# Hydrostatic shift and scattering rate: from a spherical to an ellipsoidal valley

In a spherical Γ valley, one deformation potential serves two experiments. It gives the band-edge shift per relative volume change, $h$, and its square sets the acoustic-phonon scattering rate. In an ellipsoidal valley the edge also responds to stretching along the valley axis, with a constant $\Xi_u$, and $h=\Xi_d+\Xi_u/3$, where $\Xi_d$ is the response to strain across the axis. The curve below gives the rate for a model valley with mass ratio 5 and $\Xi_u=10$ eV, at 300 K and an electron energy of 40 meV. Collisions are treated as elastic and the medium as elastically isotropic. The dashed "known rate" was itself generated from the model's constants, and the coloured points are Newton searches for the $h$ that reproduces it.

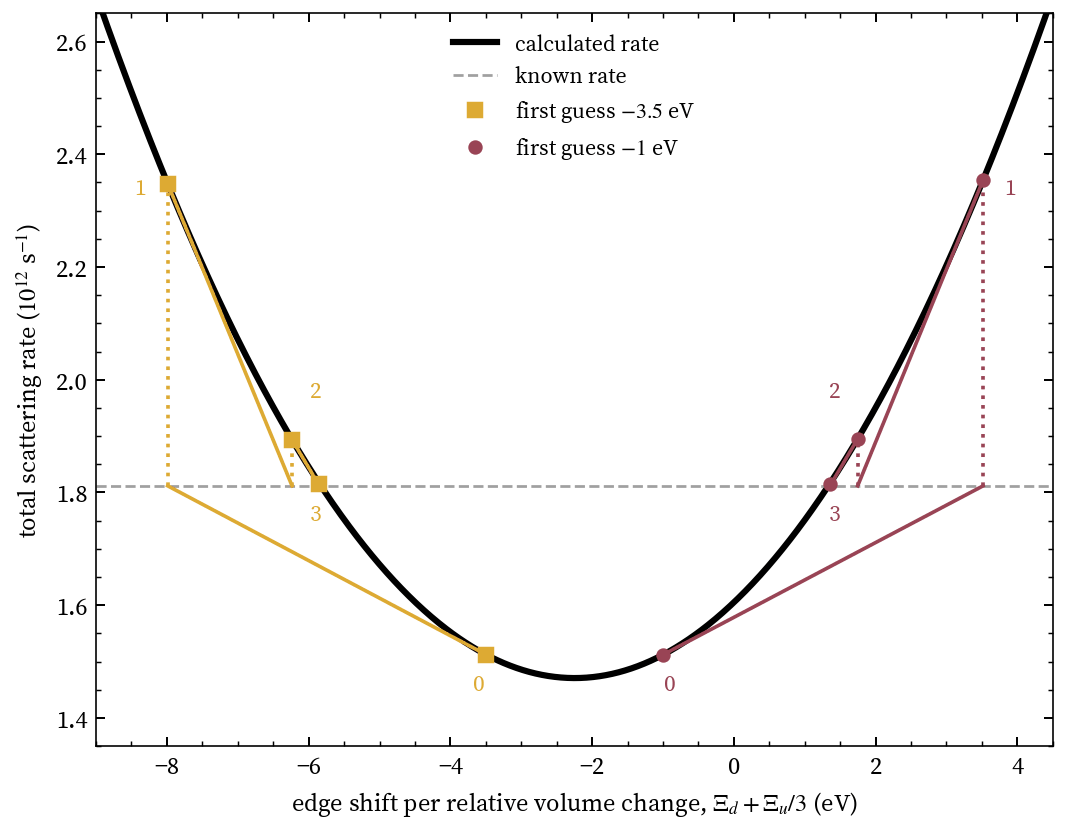

**What carries over.** The rate is still quadratic in $h$, with a curvature set by the longitudinal stiffness, the temperature and the density of states. From the minimum, near $(-2.25,\,1.47)$, to the curve at $h=4$ eV, the rate rises by about 1.04, so its coefficient is

$$\frac{1.04}{6.25^2}\approx0.027$$

in units of $10^{12}\ \text{s}^{-1}\,\text{eV}^{-2}$. With $\Xi_u=0$ and everything else unchanged, the same parabola would stand with its minimum at the origin.

**What changes first: the floor.** Transverse phonons couple only through $\Xi_u$, so no choice of $h$ removes their $1.18\times10^{12}\ \text{s}^{-1}$. The remaining 0.29 at the minimum is longitudinal. That coupling varies with phonon direction, and a single constant can cancel its mean but not its spread.

The floor separates the two experiments. Interpreted with the one-constant formula, the dashed rate gives an effective deformation potential of

$$\sqrt{1.81/0.027}\approx8.2\ \text{eV}.$$

Compare this with the right-hand crossing, which is the hydrostatic shift actually put into the model. The two numbers differ severalfold without any conflict between the experiments: most of the scattering comes from strains that a hydrostatic measurement never applies.

**What changes second: the centre.** The minimum lies at

$$h_0=\Xi_u\left(\tfrac13-\langle\mu^2\rangle\right),$$

where $\mu$ is the cosine of the angle between phonon wavevector and valley axis. A uniform distribution of directions would give $\langle\mu^2\rangle=1/3$ and put the minimum back at zero. On the elongated energy surface the average is 0.558, because the transferred wavevectors favour the axis.

The Newton paths make the displacement visible. Both points labelled 0 have negative $h$, yet their tangents lead to solutions of opposite sign. In the spherical limit the sign of the guess selects the solution; here it is the side of $h_0$.

**Choosing the branch.** In the spherical case the two solutions are physically equivalent for scattering, since reversing the coupling leaves every individual rate unchanged. Here only the averaged rate is the same. The longitudinal coupling is $h+2\Xi_u/3$ for a phonon along the axis and $h-\Xi_u/3$ for one across it. Insert the two crossings: the right one gives strong coupling along the axis and weak coupling across it, and the left one reverses that pattern. The anisotropy of momentum relaxation therefore carries information that the total rate has lost. So does the sign of the absolute edge shift under pressure, although a pressure-dependent gap supplies it only once the valence-edge shift is known.

**The cost in precision.** The dashed line lies only 0.34 above the floor, so the slope at either crossing has magnitude

$$2\sqrt{0.027\times0.34}\approx0.19$$

per eV. A 5% error in the rate, about 0.09, then moves $h$ by roughly 0.5 eV, about a third of the right-hand solution. In the spherical limit the same error would shift 8.2 eV by only 0.2 eV.

A practical link between the experiments thus starts with $\Xi_u$, obtained from the splitting of equivalent valleys under uniaxial stress. The scattering rate then tests the hydrostatic shift. If that rate is inferred from mobility, the velocity change in each collision must be included as well, because the curve counts every collision equally.